Ergodic collision theory of energy transfer

1. Premises and conventions

A polyatomic molecule A, such as a precursor in a deposition chamber, carries vibrational energy E and collides with the molecules M of a carrier gas at temperature T. A collision leaves it with a new energy E′. We seek the kernel P(E′,E), defined so that P(E′,E) dE′ is the probability per collision of ending between E′ and E′ + dE′ when the starting energy is E. The final energy is written first.

The energy transferred is ΔE = E′ − E, so a negative ΔE means that A is cooled. Angle brackets denote an average over collisions at fixed E, and k is the Boltzmann constant.

Premise 1: independent collisions. A is dilute in M, the gas is ideal, and the translation of both species is thermal. Collisions are binary and independent. One occurs whenever the two centres come within a fixed distance d, so the cross section σ = πd² does not depend on any energy.

Premise 2: two stores of energy. The first store is the vibration of A, with energy E and density of states ρ_A(E). The second, called the collider store, has energy E_M and density of states ρ_M(E_M). It consists of the relative translation of the pair and those internal motions of M that take part in the collision. The rotation of A and the motion of the centre of mass take no part. Both energies are continuous, start from zero, and add before and after the collision.

Because collisions are events, states of relative translation are counted by the rate at which they carry pairs into or out of the sphere of radius d. That rate is proportional to the relative speed. By convention this factor of speed is included in ρ_M.

Premise 3: a thermal collider. Each collision starts with a value of E_M drawn, independently of E, from the Boltzmann distribution

f(E_M) = ρ_M(E_M) exp(−E_M/kT) / Q_M.   (1)

Here Q_M is the integral of the numerator over all E_M, so f integrates to one.

Premise 4: an ergodic collision. The total energy U = E + E_M is conserved, and every outgoing state of the pair with that energy is equally probable. No other constraint, such as conservation of angular momentum, is imposed. The pair thus reaches microcanonical equilibrium, the equilibrium of an isolated system, before it separates.

2. The outcome at a given total energy

By Premise 4, finding a probability amounts to counting states. If A leaves with energy E′, the collider store leaves with U − E′. Any state of one store can be combined with any state of the other, so the number of outcomes is proportional to the product ρ_A(E′) ρ_M(U − E′). Adding over all ways of dividing U gives the density of states of the pair:

ρ_AM(U) = ∫ ρ_A(E′) ρ_M(U − E′) dE′,  E′ from 0 to U.   (2)

The probability density of E′ at given U is the product divided by this total:

W(E′|U) = ρ_A(E′) ρ_M(U − E′) / ρ_AM(U).   (3)

It is zero outside 0 ≤ E′ ≤ U, and by (2) it integrates to one. The starting energies enter (3) through their sum, so the outcome keeps no record of which partner brought the energy in.

3. The kernel and detailed balance

A molecule of energy E meets colliders with a spread of energies. The kernel is therefore the average of (3) over the distribution (1), with U = E + E_M:

P(E′,E) = ∫ f(E_M) ρ_A(E′) ρ_M(E + E_M − E′) / ρ_AM(E + E_M) dE_M.   (4)

The integral runs from max(0, E′ − E) to infinity, because A cannot gain more energy than the collider brings. The normalising factor ρ_AM depends on E_M and stays inside the integral: each collision is normalised first, and the thermal average is taken afterwards. Since W and f each integrate to one, P(E′,E) integrates to one over E′.

To find what this kernel does to a thermal population, define the Boltzmann distribution of A,

b(E) = ρ_A(E) exp(−E/kT) / Q_A,

where Q_A normalises it. Multiply (4) by b(E) and change the integration variable from E_M to U. The two exponentials combine into exp(−U/kT), and the lower limit becomes max(E, E′):

P(E′,E) b(E) = [ρ_A(E) ρ_A(E′) / (Q_A Q_M)] × ∫ ρ_M(U − E) ρ_M(U − E′) exp(−U/kT) / ρ_AM(U) dU.

The prefactor, the integrand and the limits are all unchanged when E and E′ are interchanged. Hence

P(E′,E) b(E) = P(E,E′) b(E′).   (5)

This is detailed balance: in a thermal population, collisions from E to E′ are as frequent as those from E′ to E. Integrating (5) over E and using the normalisation of the kernel gives ∫ P(E′,E) b(E) dE = b(E′). Collisions therefore leave a thermal population thermal, whatever the forms of the two densities of states.

4. Power-law densities of states

Premise 5: power laws. With constants C_A and C_M and positive numbers s_A and s_M,

ρ_A(E) = C_A E^(s_A − 1),  ρ_M(E_M) = C_M E_M^(s_M − 1).   (6)

We call s_A and s_M the sizes of the stores and write s = s_A + s_M.

Classical motions with quadratic energies have densities of this form. Suppose the energy is a sum of n quadratic terms in coordinates and momenta. Scaling each of these n variables by √E shows that the phase-space volume below E is proportional to E^(n/2). The density of states is the derivative of that volume, proportional to E^(n/2 − 1), so the size is n/2.

A harmonic vibration has one kinetic and one potential term, and its size is 1. A rigid linear rotor has two kinetic terms, and its size is also 1. Relative translation has three kinetic terms, which give a density proportional to the square root of its energy. The factor of speed in Premise 2 supplies a second square root. The density counted per collision is then proportional to the energy itself, and the size of relative translation is 2.

To combine stores we use Euler's beta integral, valid for positive α and β:

B(α,β) = ∫₀¹ x^(α − 1) (1 − x)^(β − 1) dx = Γ(α) Γ(β) / Γ(α + β).   (7)

The gamma function obeys Γ(α + 1) = α Γ(α). Insert (6) into (2) and substitute E′ = xU:

ρ_AM(U) = C_A C_M B(s_A,s_M) U^(s − 1).   (8)

The combined store is again a power law, and its size is the sum of the two sizes. The size of any store is thus found by adding the sizes of its motions.

The thermal averages follow from the gamma integral, ∫ y^(α − 1) exp(−y/kT) dy = Γ(α) (kT)^α, with y from 0 to infinity. Each extra power of E_M in the integrand raises α by one. Dividing by the normalising integral gives

⟨E_M⟩ = s_M kT,  ⟨E_M²⟩ = s_M (s_M + 1) (kT)².   (9)

The variance of E_M, its mean square minus its squared mean, is therefore s_M (kT)². The same integral applied to b(E) gives s_A kT for the thermal mean energy of A.

5. The mean energy transferred

Let x = E′/U be the fraction of the total energy that A takes away. Insert (6) and (8) into (3), and use dE′ = U dx. The constants C_A and C_M cancel, as do all powers of U. The probability density of x is

w(x) = x^(s_A − 1) (1 − x)^(s_M − 1) / B(s_A,s_M),  0 ≤ x ≤ 1.   (10)

Since U does not appear in (10), the fraction x is statistically independent of the total energy. An ergodic collision can then be described in two steps: add a thermal energy E_M to E, and multiply the sum by a random fraction drawn from (10),

E′ = x (E + E_M).   (11)

Multiplying (10) by x raises the first argument of the beta integral by one. With (7) and the recurrence of the gamma function,

⟨x⟩ = B(s_A + 1, s_M) / B(s_A,s_M) = s_A/s.   (12)

On average, the energy is shared in proportion to the sizes of the stores.

The mean of a product of independent quantities is the product of their means. Equations (9), (11) and (12) give

⟨E′⟩ = (s_A/s) (E + s_M kT).   (13)

Now subtract E. Its coefficient becomes s_A/s − 1 = −s_M/s, so

⟨ΔE⟩ = −(s_M/s) E + (s_A s_M/s) kT.

Taking out the common factor gives the result, which holds under Premises 1 to 5:

⟨ΔE⟩ = −[s_M/(s_A + s_M)] (E − s_A kT).   (14)

The bracket E − s_A kT is the excess of the molecule's energy over its thermal mean. On average a collision removes the fraction

γ = s_M/(s_A + s_M)

of that excess. A molecule above the thermal mean is cooled, one below it is heated, and at E = s_A kT the mean transfer vanishes.

For a finite collider store γ is less than one. Complete equilibration of the pair therefore does not bring A to the mean energy of the bath in one collision, because the collider is itself heated by what it receives. In the limit s_M → ∞ at fixed s_A, γ tends to one and ⟨E′⟩ tends to s_A kT.

For a second form of the result, define T_A = E/(s_A k), the temperature at which the thermal mean energy of A would equal E. Then (14) reads

⟨ΔE⟩ = −G(s_A,s_M) k (T_A − T),  where G(a,m) = am/(a + m).   (15)

Since 1/G = 1/a + 1/m, the coefficient G is smaller than either size. However large the molecule, the magnitude of the mean transfer cannot exceed s_M k |T_A − T|.

6. The spread of the transfer

At fixed E, the variance of ΔE equals that of E′ = xU. Raising the first argument of the beta integral by two gives

⟨x²⟩ = s_A (s_A + 1) / [s (s + 1)].

Subtract ⟨x⟩² = s_A²/s² and put both terms over the denominator s²(s + 1). The numerator is s_A [(s_A + 1)s − s_A(s + 1)] = s_A s_M, so

Var(x) = s_A s_M / [s² (s + 1)].

Independence of x and U gives Var(E′) = ⟨x²⟩⟨U²⟩ − ⟨x⟩²⟨U⟩². Writing ⟨U²⟩ = ⟨U⟩² + Var(U) turns this into Var(x) ⟨U⟩² + ⟨x²⟩ Var(U). By (9), ⟨U⟩ = E + s_M kT and Var(U) = s_M (kT)². Therefore

Var(ΔE) = s_A s_M (E + s_M kT)² / [s² (s + 1)] + s_A (s_A + 1) s_M (kT)² / [s (s + 1)].   (16)

The first term comes from the random division of the total energy, and the second from the thermal spread of the incoming colliders. Both remain positive at E = s_A kT, where individual collisions still move energy although their mean effect is zero.

7. In what sense the result is a ceiling

To compare (14) with less complete mixing, replace Premise 4 by a weaker premise. Let a part of A of size a, with 0 < a ≤ s_A, equilibrate microcanonically with a part of the collider store of size m, with 0 < m ≤ s_M. The remaining motions keep their energies during the collision. Assume also that between collisions the energy of A spreads microcanonically over all its vibrations.

Apply (12) to the division of E within A. It shows that the active part enters with mean energy aE/s_A. The Boltzmann factor of the collider store is a product of factors for its parts, so by (9) its active part enters with mean energy m kT. By (12) again, the active part of A leaves with a mean fraction a/(a + m) of the pooled energy. Its mean gain, which is also the gain of A, is

⟨ΔE⟩_partial = [a/(a + m)] (aE/s_A + m kT) − aE/s_A.

The terms in E add up to −[am/(a + m)] E/s_A, and the term in kT is [am/(a + m)] kT. Hence

⟨ΔE⟩_partial = −G(a,m) k (T_A − T).   (17)

The derivatives ∂G/∂a = m²/(a + m)² and ∂G/∂m = a²/(a + m)² are both positive. G is thus largest when a = s_A and m = s_M, where (17) becomes (15), and

|⟨ΔE⟩_partial| ≤ γ |E − s_A kT|.   (18)

Now let the collisions be a mixture of kinds with different a and m, including elastic ones with G = 0, with probabilities that do not depend on the energies. The effective G is a weighted average of values none of which exceeds G(s_A,s_M), so (18) still holds. Equation (14) is the statistical ceiling on the mean transfer in this sense: it bounds every such mixture of collisions that equilibrate part or all of the same two stores.

The bound does not follow from energy conservation and detailed balance alone, as a counterexample shows. Take s_A ≥ s_M, and let each collision exchange E_M with the energy of a part of A whose size is s_M. The exchange conserves energy. In thermal equilibrium the two exchanged energies are independent and have the same distribution, so each exchange is as frequent as its reverse and (5) holds. On average A receives s_M kT and gives up s_M E/s_A:

⟨ΔE⟩_exchange = −(s_M/s_A) (E − s_A kT).   (19)

This is (14) multiplied by s/s_A, a factor greater than one. The ceiling (18) thus rests on the premise that the active motions share their energy statistically.

8. The master equation and the role of pressure

Return to ergodic collisions. Let F(E,t) be the normalised energy distribution of a population of A that does not react. At pressure p the number density of the carrier gas is p/kT. Each molecule A then undergoes collisions at the frequency

Z = (p/kT) σ v,  v = √(8kT/(πμ)).   (20)

Here v is the mean relative speed of the Maxwell distribution, and μ = m_A m_M/(m_A + m_M) is the reduced mass formed from the two molecular masses. By Premise 1, Z does not depend on E.

Molecules arrive at energy E′ by collisions from all other energies and leave it at the rate Z. The balance of the two is the master equation:

∂F(E′,t)/∂t = Z ∫ P(E′,E) F(E,t) dE − Z F(E′,t).   (21)

Let Ē(t) = ∫ E F(E,t) dE be the mean energy of the population. Multiply (21) by E′ and integrate over E′. In the first term, ∫ E′ P(E′,E) dE′ = E + ⟨ΔE⟩. The part containing E gives ZĒ and cancels the second term, which leaves

dĒ/dt = Z ∫ ⟨ΔE⟩ F(E,t) dE.

Because (14) is linear in E, its average over the population is its value at Ē, whatever the shape of F. Thus dĒ/dt = −γZ (Ē − s_A kT), with the solution

Ē(t) = s_A kT + [Ē(0) − s_A kT] exp(−t/τ),  τ = 1/(γZ).   (22)

The excess energy decays by a factor of e in a time during which a molecule undergoes, on average, 1/γ = 1 + s_A/s_M collisions. The kernel contains no pressure, and Z is proportional to p. At fixed temperature the relaxation time τ is therefore inversely proportional to the pressure.

9. Numerical illustration: a model of azulene in nitrogen

Consider a hydrocarbon vapour diluted in N₂ process gas at T = 500 K and p = 100 Pa. The hydrocarbon is a model molecule with the formula of azulene, C₁₀H₈. The masses are taken as m_A = 128 amu and m_M = 28 amu, and the initial vibrational energy is E = 4 eV.

We assume that A is nonlinear and that all its vibrations are classical and harmonic. Its 18 atoms have three coordinates each. Removing three translations and three rotations leaves s_A = 48.

We assume that N₂ is a rigid linear rotor, so its vibration takes no part. Relative translation contributes 2 and rotation contributes 1, giving s_M = 3. The collision distance is assumed to be d = 0.5 nm. The numbers below belong to this model and are not properties of real azulene or nitrogen.

Mean transfer. The thermal energy is kT = 43.1 meV. The thermal mean energy of A is s_A kT = 2.07 eV, so the excess is 1.93 eV and T_A = 967 K. The fraction removed per collision is γ = 0.0588, and (14) gives

⟨ΔE⟩ = −114 meV.

The collider store enters with a mean energy of 129 meV and leaves with 243 meV. After the collision both stores hold the same mean energy per unit of size, 81.0 meV, as (12) requires.

Spread. The square root of (16) gives a standard deviation of 152 meV for ΔE, which is larger than the magnitude of the mean transfer.

Direction. A molecule that starts at 1 eV lies below the thermal mean. For it, (14) gives a mean gain of 62.8 meV per collision.

Ceiling. Return to E = 4 eV and assume a partial collision in which two vibrations equilibrate with the relative translation, so that a = 2 and m = 2. Equation (17) gives a mean transfer of −40.2 meV, which is a fraction 0.354 of the ergodic value. The exchange collision (19), which lies outside the class bounded by (18), gives −121 meV.

The mean transfer ⟨ΔE⟩ is plotted against the starting energy E for the three kinds of collision, at T = 500 K with s_A = 48 and s_M = 3, and with a = 2 and m = 2 for the partial collision. All three lines cross zero at the thermal mean of 2.07 eV, so on average a molecule is heated below this energy and cooled above it. On both sides the partial collision transfers less than the ergodic ceiling, while the exchange collision exceeds it by the factor s/s_A = 1.06.

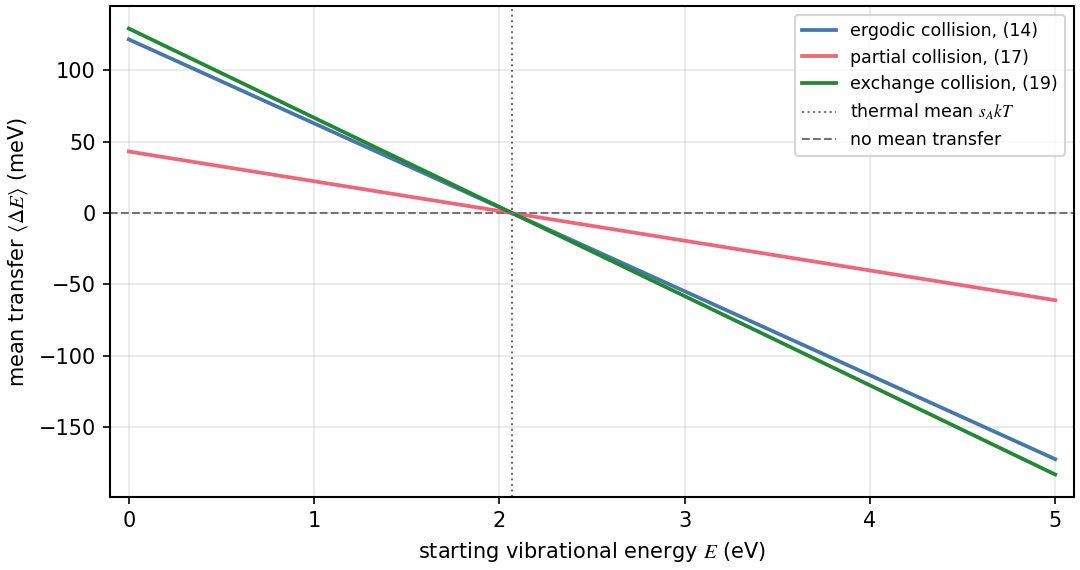

Cooling time. The reduced mass is 23.0 amu, the mean relative speed is 679 m/s, and the cross section is 0.785 nm². Equation (20) gives Z = 7.72 × 10⁶ s⁻¹. By (22), ergodic collisions reduce the excess energy of the population by a factor of e in τ = 2.20 × 10⁻⁶ s, during which each molecule undergoes on average 17 collisions.